## Appendix: Matrices and error order of the NMTO basis

### A.1 Premises and conventions

The $N$th-order muffin-tin orbitals (NMTOs) form an energy-independent basis built from solutions of the Schrödinger equation at $N+1$ energies. A set of functions is written as a row $|\phi\rangle$, so that matrices act on it from the right and $\langle\phi|\phi\rangle$ is a matrix. A dot denotes an energy derivative. The derivation rests on four premises.

1. The one-electron Hamiltonian $H$ is Hermitian, independent of energy and bounded below. At a fixed Bloch vector $\mathbf k$ it has discrete levels $E_j$ and a complete orthonormal set of eigenfunctions $\Psi_j$. Matrix elements of $H$ are defined by its spectral sum.

2. There are $D$ active channels $\alpha$, each with a source $s_\alpha$. At each energy $\varepsilon$ used there is a row of $D$ kinked partial waves that obey
$$
(\varepsilon-H)|\phi(\varepsilon)\rangle=|s\rangle K(\varepsilon),\qquad \langle s|\phi(\varepsilon)\rangle=1. \tag{1}
$$
The $D\times D$ matrix $K$ is the kink matrix. The column $u_j=\langle s|\Psi_j\rangle$ holds the projections of an eigenfunction on the active channels.

3. The mesh $\varepsilon_0,\dots,\varepsilon_N$ consists of distinct real energies, none of which is a level of $H$. The sum $\sum_j u_ju_j^\dagger/(\varepsilon_n-E_j)$ converges absolutely at each mesh point, and the matrix $G[0..N]$ defined below is invertible.

4. A target set $\mathcal T$ of $D$ eigenstates has linearly independent columns $u_i$. Every level outside $\mathcal T$ lies at least a distance $\Delta>0$ from every mesh point.

Two constructions give Eq. (1). In the first, $H=-\hbar^2\nabla^2/2m+V(\mathbf r)$, and the sites $R$ carry non-overlapping spheres of radii $\rho_R$. A channel $\alpha=RL$ is a site together with a real spherical harmonic, and $s_\alpha$ is the Bloch sum of $\delta(r_R-\rho_R)Y_L(\hat{\mathbf r}_R)/\rho_R^2$. The wave $\phi_\beta$ is continuous and solves the Schrödinger equation off the spheres. On the spheres it has unit amplitude in channel $\beta$, zero amplitude in the other active channels, and a continuous slope in all remaining channels. The Laplacian turns a jump of slope into a surface delta function, so that
$$
K_{\alpha\beta}=\frac{\hbar^2\rho_R^2}{2m}\left[\frac{\partial\phi_{\beta,RL}}{\partial r_R}\right]_{\rho_R-0}^{\rho_R+0},
$$
where $\phi_{\beta,RL}$ is the $L$ component of $\phi_\beta$ about site $R$.

In the second, $H$ is a matrix in an orthonormal basis, with an active block $H_{\rm a}$, a passive block $H_{\rm p}$ and a coupling block $B$ whose rows are active. The sources are the active orbitals. The active part of $\phi$ is then the unit matrix, and the passive rows of Eq. (1) fix its passive part as $(\varepsilon-H_{\rm p})^{-1}B^\dagger$. The active rows give
$$
K(\varepsilon)=\varepsilon-H_{\rm a}-B(\varepsilon-H_{\rm p})^{-1}B^\dagger. \tag{2}
$$
Sections A.2 to A.6 use the four premises and hold for both constructions.

### A.2 The Green matrix

If $\varepsilon$ is not a level, Eq. (1) gives $|\phi\rangle=(\varepsilon-H)^{-1}|s\rangle K$. Projection on $\langle s|$ yields $1=\langle s|(\varepsilon-H)^{-1}|s\rangle K$. Hence $K$ is invertible, and its inverse, the Green matrix, is
$$
G(\varepsilon)=K(\varepsilon)^{-1}=\sum_j\frac{u_ju_j^\dagger}{\varepsilon-E_j}. \tag{3}
$$
It is Hermitian for real $\varepsilon$. The contracted Green function is defined as the row
$$
|\gamma(\varepsilon)\rangle=|\phi(\varepsilon)\rangle G(\varepsilon)=\sum_j\frac{|\Psi_j\rangle\,u_j^\dagger}{\varepsilon-E_j}. \tag{4}
$$

Orthonormality of the $\Psi_j$ gives $\langle\gamma|\gamma\rangle=\sum_j u_ju_j^\dagger/(\varepsilon-E_j)^2=-\dot G$. Differentiating $GK=1$ and multiplying $\langle\gamma|\gamma\rangle$ by $K$ on both sides then gives
$$
\dot G=-G\dot KG,\qquad \langle\phi|\phi\rangle=\dot K. \tag{5}
$$
The values of $K$ and $\dot K$ on the mesh therefore determine those of $G$ and $\dot G$.

### A.3 Divided differences

Let $F$ be a scalar, a matrix or a row of functions that is analytic in energy near the nodes $z_0,\dots,z_q$, which may repeat. Its divided difference is defined by
$$
F[z_0,\dots,z_q]=\frac{1}{2\pi i}\oint\frac{F(z)\,dz}{\prod_{l=0}^{q}(z-z_l)}, \tag{6}
$$
where the contour encircles each node counterclockwise and encloses no singularity of $F$. For the mesh, introduce
$$
p(z)=\prod_{n=0}^{N}(z-\varepsilon_n),\qquad w_n=\prod_{m\ne n}(\varepsilon_n-\varepsilon_m),\qquad \sigma_n=\sum_{m\ne n}\frac{1}{\varepsilon_n-\varepsilon_m},
$$
with $w_0=1$ and $\sigma_0=0$ when $N=0$. Write $F_n=F(\varepsilon_n)$ and $p_j=p(E_j)$.

The ordinary divided difference takes each mesh point once. The denominator in Eq. (6) is $p(z)$, and its simple zeros give
$$
F[0..N]=\sum_{n=0}^N\frac{F_n}{w_n}. \tag{7}
$$

The Hermite divided difference takes each point twice, so the denominator is $p(z)^2$. At $\varepsilon_n$ the function $p(z)/(z-\varepsilon_n)$ has the value $w_n$ and the logarithmic derivative $\sigma_n$. The residues at the double poles therefore sum to
$$
F[[0..N]]=\sum_{n=0}^N\frac{\dot F_n-2\sigma_nF_n}{w_n^2}. \tag{8}
$$

A third difference takes $\varepsilon_N$ once and the other points twice. Its denominator is $p(z)^2/(z-\varepsilon_N)$, so it is Eq. (8) applied to $(z-\varepsilon_N)F(z)$:
$$
F[[0..N-1]N]=\sum_{n=0}^N\frac{(\varepsilon_n-\varepsilon_N)(\dot F_n-2\sigma_nF_n)+F_n}{w_n^2}. \tag{9}
$$

Equations (3) and (4) depend on energy through the simple poles $r(z)=1/(z-E)$. For $F=r$ the integrand of Eq. (6) decays at least as $z^{-2}$, so the sum of all its residues vanishes. The residues at the nodes thus add up to minus the residue at $z=E$, which gives $r[z_0,\dots,z_q]=-1/\prod_l(E-z_l)$. For the three sets of nodes,
$$
r[0..N]=-\frac{1}{p(E)},\qquad r[[0..N]]=-\frac{1}{p(E)^2},\qquad r[[0..N-1]N]=-\frac{E-\varepsilon_N}{p(E)^2}. \tag{10}
$$
Equations (7) to (9) are finite combinations of values and first derivatives. By premise 3 they may be applied term by term to the spectral sums.

### A.4 The basis

The NMTOs are defined as
$$
|\chi\rangle=|\gamma[0..N]\rangle\,G[0..N]^{-1}. \tag{11}
$$
Inserting Eqs. (4) and (7) expresses them as an interpolation of the kinked partial waves with matrix coefficients:
$$
|\chi\rangle=\sum_{n=0}^N|\phi(\varepsilon_n)\rangle L_n,\qquad L_n=\frac{G_n}{w_n}\,G[0..N]^{-1}.
$$
By Eq. (7), $\sum_nL_n=1$. With Eq. (1) this gives $\langle s|\chi\rangle=1$: each orbital has unit amplitude in its own channel and zero amplitude in the other active channels.

The kink of the interpolation is $\sum_nK_nL_n=\left(\sum_n1/w_n\right)G[0..N]^{-1}$. The sum in parentheses is the divided difference of the constant $1$. For $N\ge1$ it vanishes, because $1/p(z)$ decays at least as $z^{-2}$ and has no poles besides the nodes. The NMTOs with $N\ge1$ are therefore free of kinks.

Applying the first of Eqs. (10) to Eq. (4) gives the spectral form
$$
|\gamma[0..N]\rangle=-\sum_j\frac{|\Psi_j\rangle\,u_j^\dagger}{p_j}. \tag{12}
$$
The basis thus spans the functions $p(H)^{-1}s_\alpha$, in which each eigenfunction is weighted by $1/p(E_j)$.

### A.5 Overlap and Hamiltonian matrices

Take the scalar product of Eq. (12) with itself and use orthonormality. Comparison with the second of Eqs. (10), applied to Eq. (3), gives
$$
\langle\gamma[0..N]|\gamma[0..N]\rangle=\sum_j\frac{u_ju_j^\dagger}{p_j^2}=-G[[0..N]].
$$
Inserting $H-\varepsilon_N$ multiplies each term by $E_j-\varepsilon_N$, and the third of Eqs. (10) gives
$$
\langle\gamma[0..N]|H-\varepsilon_N|\gamma[0..N]\rangle=\sum_j\frac{(E_j-\varepsilon_N)\,u_ju_j^\dagger}{p_j^2}=-G[[0..N-1]N].
$$
The matrix $G[0..N]$ is a real combination of Hermitian matrices and is itself Hermitian. Multiplying by its inverse on both sides, as Eq. (11) prescribes, yields
$$
\boxed{O=\langle\chi|\chi\rangle=-G[0..N]^{-1}\,G[[0..N]]\,G[0..N]^{-1}} \tag{13}
$$
and
$$
\boxed{\langle\chi|H-\varepsilon_N|\chi\rangle=-G[0..N]^{-1}\,G[[0..N-1]N]\,G[0..N]^{-1}.} \tag{14}
$$

The overlap is positive definite, since $-G[[0..N]]$ is a sum of positive semidefinite terms and the $u_j$ span the active space by premise 4. For $N=0$, Eqs. (5), (13) and (14) reduce to $O=\dot K_0$ and $\langle\chi|H-\varepsilon_0|\chi\rangle=-K_0$.

The NMTO band energies $\tilde E$ are the Rayleigh–Ritz values, that is, the $D$ roots of
$$
\det\left[\langle\chi|H-\varepsilon_N|\chi\rangle-(\tilde E-\varepsilon_N)\,O\right]=0. \tag{15}
$$
They are determined by $K$ and $\dot K$ on the mesh, and they are unchanged by any invertible linear transformation of the basis.

### A.6 Order of the errors

**A basis adapted to the target states.** In this section $i$ and $l$ label states in $\mathcal T$, and $j$ labels states outside it. Premise 4 provides dual columns $\tilde u_i$ with $u_l^\dagger\tilde u_i=\delta_{li}$. Define the amplitudes $t_{ji}=u_j^\dagger\tilde u_i$, which do not depend on the mesh. Multiplying Eq. (12) from the right by $-p_i\tilde u_i$ removes every target state except $\Psi_i$:
$$
\Phi_i=-p_i\,\gamma[0..N]\,\tilde u_i=\Psi_i+p_i\,\xi_i,\qquad \xi_i=\sum_{j\notin\mathcal T}\frac{t_{ji}}{p_j}\,\Psi_j. \tag{16}
$$
The $\tilde u_i$ are independent and the $p_i$ are nonzero, so the $\Phi_i$ span the same space as the NMTOs.

Premise 4 gives $|p_j|\ge\Delta^N|E_j-\varepsilon_0|$, and hence
$$
\|\xi_i\|^2\le\Delta^{-2N}\sum_{j\notin\mathcal T}\frac{|t_{ji}|^2}{(E_j-\varepsilon_0)^2}.
$$
The sum converges by premise 3. No target level occurs in its denominators, so $\xi_i$ stays bounded when mesh points approach target levels. The NMTO space therefore contains a function that differs from $\Psi_i$ by $p_i$ times a bounded function.

**The variational solution.** Each $\xi_i$ is orthogonal to all target states, and $H$ does not connect it to them. The secular matrix $Q_{li}(E)=\langle\Phi_l|H-E|\Phi_i\rangle$ consequently has no term linear in $\xi$:
$$
Q_{li}(E)=(E_i-E)\,\delta_{li}+p_l\,p_i\,W_{li}(E),\qquad W_{li}(E)=\sum_{j\notin\mathcal T}\frac{(E_j-E)\,t_{jl}^*t_{ji}}{p_j^2}.
$$
The same bound on $|p_j|$, together with premise 3, keeps $W$ finite.

Consider a nondegenerate target level $E_i$, and write the solution as $\tilde\Psi_i=\Phi_i+\sum_{l\ne i}b_l\Phi_l$, which fixes its normalization by $\langle\Psi_i|\tilde\Psi_i\rangle=1$. Let $Q'$ be $Q$ without row and column $i$, and let $y$ be the column with entries $y_l=p_lW_{li}$ for $l\ne i$. Assume in addition that $Q'$ has a bounded inverse for $E$ near $E_i$.

The rows $l\ne i$ of the secular equations read $Q'b+p_iy=0$, so that $b=-p_iQ'^{-1}y$. Row $i$ reads $E_i-\tilde E_i+p_i^2W_{ii}+p_i\,y^\dagger b=0$. Substituting $b$ gives
$$
\tilde E_i-E_i=p_i^2\left[W_{ii}-y^\dagger Q'^{-1}y\right], \tag{17}
$$
$$
\tilde\Psi_i-\Psi_i=p_i\Big[\xi_i-\sum_{l\ne i}\Phi_l\,(Q'^{-1}y)_l\Big], \tag{18}
$$
with both brackets evaluated at $E=\tilde E_i$.

Now let one or more mesh points approach $E_i$, so that $p_i\to0$, while premise 4 and the bound on $Q'^{-1}$ are maintained. Both brackets are bounded and smooth in $E$. At $p_i=0$, Eq. (17) has the simple root $\tilde E_i=E_i$, and the implicit function theorem continues this root to small $p_i$. Replacing $\tilde E_i$ by $E_i$ in the bracket changes it by a term of order $p_i^2$. With $C_i$ the bracket of Eq. (17) at $E=E_i$, the result is
$$
\boxed{\|\tilde\Psi_i-\Psi_i\|=\mathcal O\Big(\prod_{n=0}^N|E_i-\varepsilon_n|\Big),\qquad \tilde E_i-E_i=C_i\prod_{n=0}^N(E_i-\varepsilon_n)^2+\mathcal O(p_i^4).} \tag{19}
$$

For a degenerate target level, retain all its states and eliminate the other target states in the same way. The retained states share one value of $p_i$, so their block is $E_i-E$ times the unit matrix plus $p_i^2$ times a bounded matrix. Each energy error is again of order $p_i^2$, and each solution differs from an eigenfunction of that level by a term of order $p_i$.

**Consequences.** Both errors vanish as a mesh point tends to the level. If all mesh points lie within a distance $h$ of $E_i$, then $|p_i|\le h^{N+1}$, and the errors are of order $h^{N+1}$ in the wave function and $h^{2N+2}$ in the energy. The number of orbitals is $D$ for every $N$.

Adding a point $\varepsilon_{N+1}$ multiplies the amplitude of $\Psi_j$ in Eq. (16) by $(E_i-\varepsilon_{N+1})/(E_j-\varepsilon_{N+1})$. Every such amplitude shrinks if the new point is closer to $E_i$ than to any level outside $\mathcal T$. If $\mathcal T$ consists of the $D$ lowest states, the min–max theorem gives $\tilde E_i\ge E_i$ for levels taken in ascending order.

### A.7 Illustration: the π bands of model graphite from a $p_z$ set

Take AB-stacked graphite with four atoms per cell. Each atom carries an active $p_z$ orbital and passive $d_{xz}$ and $d_{yz}$ orbitals, all orthonormal, so that $D=4$. The $p_z$ level is the zero of energy. The following parameters are assumed, and the results are those of this model:

- a $d$ level $E_d$ = 15 eV, with no hopping between $d$ orbitals;
- a hopping $V_{pp\pi}$ = −3 eV between the $p_z$ orbitals of nearest neighbours in a layer;
- a coupling $V_{pd\pi}$ = 2 eV, which enters between $p_z$ and a nearest neighbour's $d_{xz}$ or $d_{yz}$ multiplied by the $x$ or $y$ direction cosine of the bond;
- a hopping $V_\perp$ = 0.4 eV between $p_z$ orbitals directly above one another in adjacent layers.

Let $f=\sum_m e^{i\mathbf k\cdot\boldsymbol\tau_m}$, summed over the three bond vectors of an atom. Different $p_z$ orbitals of the cell couple to different $d$ orbitals, so $BB^\dagger$ is diagonal. The cosine of the angle between two different bonds is $-1/2$, so each diagonal element is
$$
v^2=V_{pd\pi}^2\left[3-\tfrac12\left(|f|^2-3\right)\right]=\tfrac12V_{pd\pi}^2\left(9-|f|^2\right).
$$
Equation (2) becomes
$$
K(\varepsilon)=\varepsilon-H_{\rm a}-\frac{v^2}{\varepsilon-E_d},\qquad \dot K(\varepsilon)=1+\frac{v^2}{(\varepsilon-E_d)^2}. \tag{20}
$$

At $k_z=0$ the four $p_z$ Bloch sums form a chain with links of magnitude $|V_{pp\pi}f|$, $2V_\perp$ and $|V_{pp\pi}f|$. Its even and odd combinations give the eigenvalues of $H_{\rm a}$,
$$
e_i=\pm V_\perp\pm\sqrt{V_\perp^2+V_{pp\pi}^2|f|^2},
$$
with independent signs. Each eigenvector couples with strength $v$ to one combination of $d$ orbitals. The resulting two-level problem has a π level $E_i$ and an upper partner $E_i'$:
$$
E_i,\;E_i'=\tfrac12(e_i+E_d)\mp\sqrt{\tfrac14(E_d-e_i)^2+v^2}.
$$
The remaining four $d$ combinations have $u_j=0$ and drop out.

Choose the four π levels as $\mathcal T$. The ratio of the $p_z$ amplitudes of the upper and lower states has magnitude $(E_i'-E_d)/v=(e_i-E_i)/v$, and this is the single nonzero $|t_{ji}|$ for band $i$. With a suitable phase of the partner state $\Psi_i'$, Eq. (16) reads $\Phi_i=\Psi_i+x_i\Psi_i'$. The matrix $Q$ is diagonal, so $\tilde\Psi_i=\Phi_i$, and
$$
x_i=\|\tilde\Psi_i-\Psi_i\|=\frac{e_i-E_i}{v}\left|\frac{p(E_i)}{p(E_i')}\right|,\qquad \tilde E_i-E_i=(E_i'-E_i)\,\frac{x_i^2}{1+x_i^2}. \tag{21}
$$

Take the zone-edge point M, where $\mathbf k$ is parallel to a bond and has length $2\pi/(\sqrt3\,a)$. This is 1.47 Å⁻¹ for the compiled lattice constant $a$ = 2.461 Å (Wikipedia). One bond phase is opposite to the other two there, so $|f|=1$ and $v$ = 4 eV. Choose $\varepsilon_0$ = −1 eV, $\varepsilon_1$ = −6 eV and $\varepsilon_2$ = 3 eV, the basis of order $N$ using the first $N+1$ of these points.

In the table the wave-function errors $x_i$ come from Eq. (21). The energy errors come from inserting Eq. (20) into the $4\times4$ matrices of Eqs. (13) and (14) and solving Eq. (15); they agree with the closed form in Eq. (21).

| Quantity | Band 1 | Band 2 | Band 3 | Band 4 |
|---|---|---|---|---|
| $E_i$ (eV) | -4.257 | -3.492 | 1.446 | 2.179 |
| $E_i'$ (eV) | 15.831 | 15.865 | 16.180 | 16.248 |
| $x_i$, $N=0$ | 0.0402 | 0.0320 | 0.0420 | 0.0575 |
| $x_i$, $N=1$ | 0.00321 | 0.00367 | 0.0141 | 0.0211 |
| $x_i$, $N=2$ | 0.00182 | 0.00185 | 0.00166 | 0.00131 |
| $\tilde E_i-E_i$ (meV), $N=0$ | 32.4 | 19.8 | 26.0 | 46.4 |
| $\tilde E_i-E_i$ (meV), $N=1$ | 0.207 | 0.260 | 2.93 | 6.28 |
| $\tilde E_i-E_i$ (meV), $N=2$ | 0.0662 | 0.0662 | 0.0407 | 0.0242 |

All energy errors are positive, as the min–max theorem requires. For band 4, adding $\varepsilon_2$ multiplies the wave-function error by $|E_4-\varepsilon_2|/|E_4'-\varepsilon_2|$ = 0.0620. The square of this factor is 0.00384, and the energy error is multiplied by 0.00385, in accordance with the linear and quadratic laws of Eq. (19). With one $p_z$-like orbital per atom throughout, the largest error of the four π levels at M falls from 46.4 meV for $N=0$ to 0.0662 meV for $N=2$.

The level $E_i$ is varied continuously in the figure, which shows the energy error of Eq. (21) as $e_i$ is shifted at fixed $v$ = 4 eV, $E_d$ = 15 eV and mesh; the symbols are the tabulated errors of the four bands at M. The error vanishes quadratically at each mesh point that the basis uses, so that the curve of order $N$ has $N+1$ dips on the logarithmic scale. Each added point also lowers the error throughout the range shown, because it lies closer to $E_i$ than to the partner level $E_i'$.

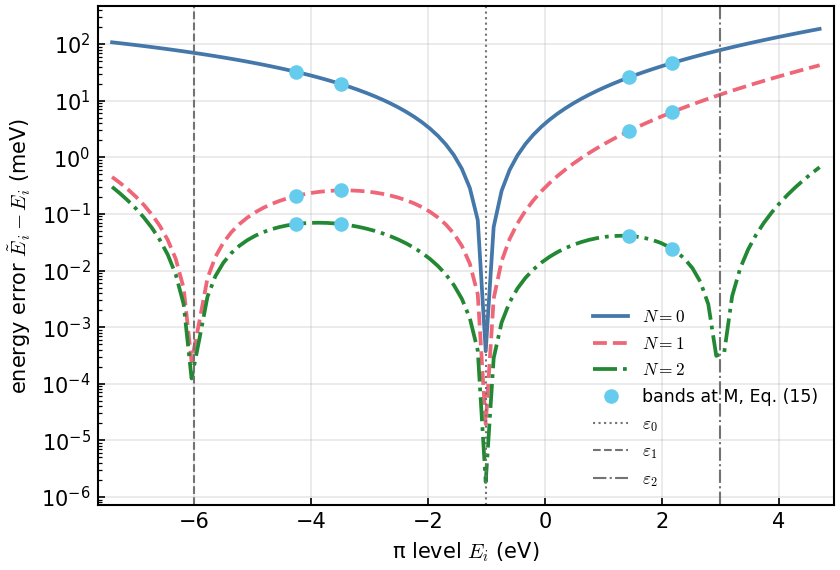

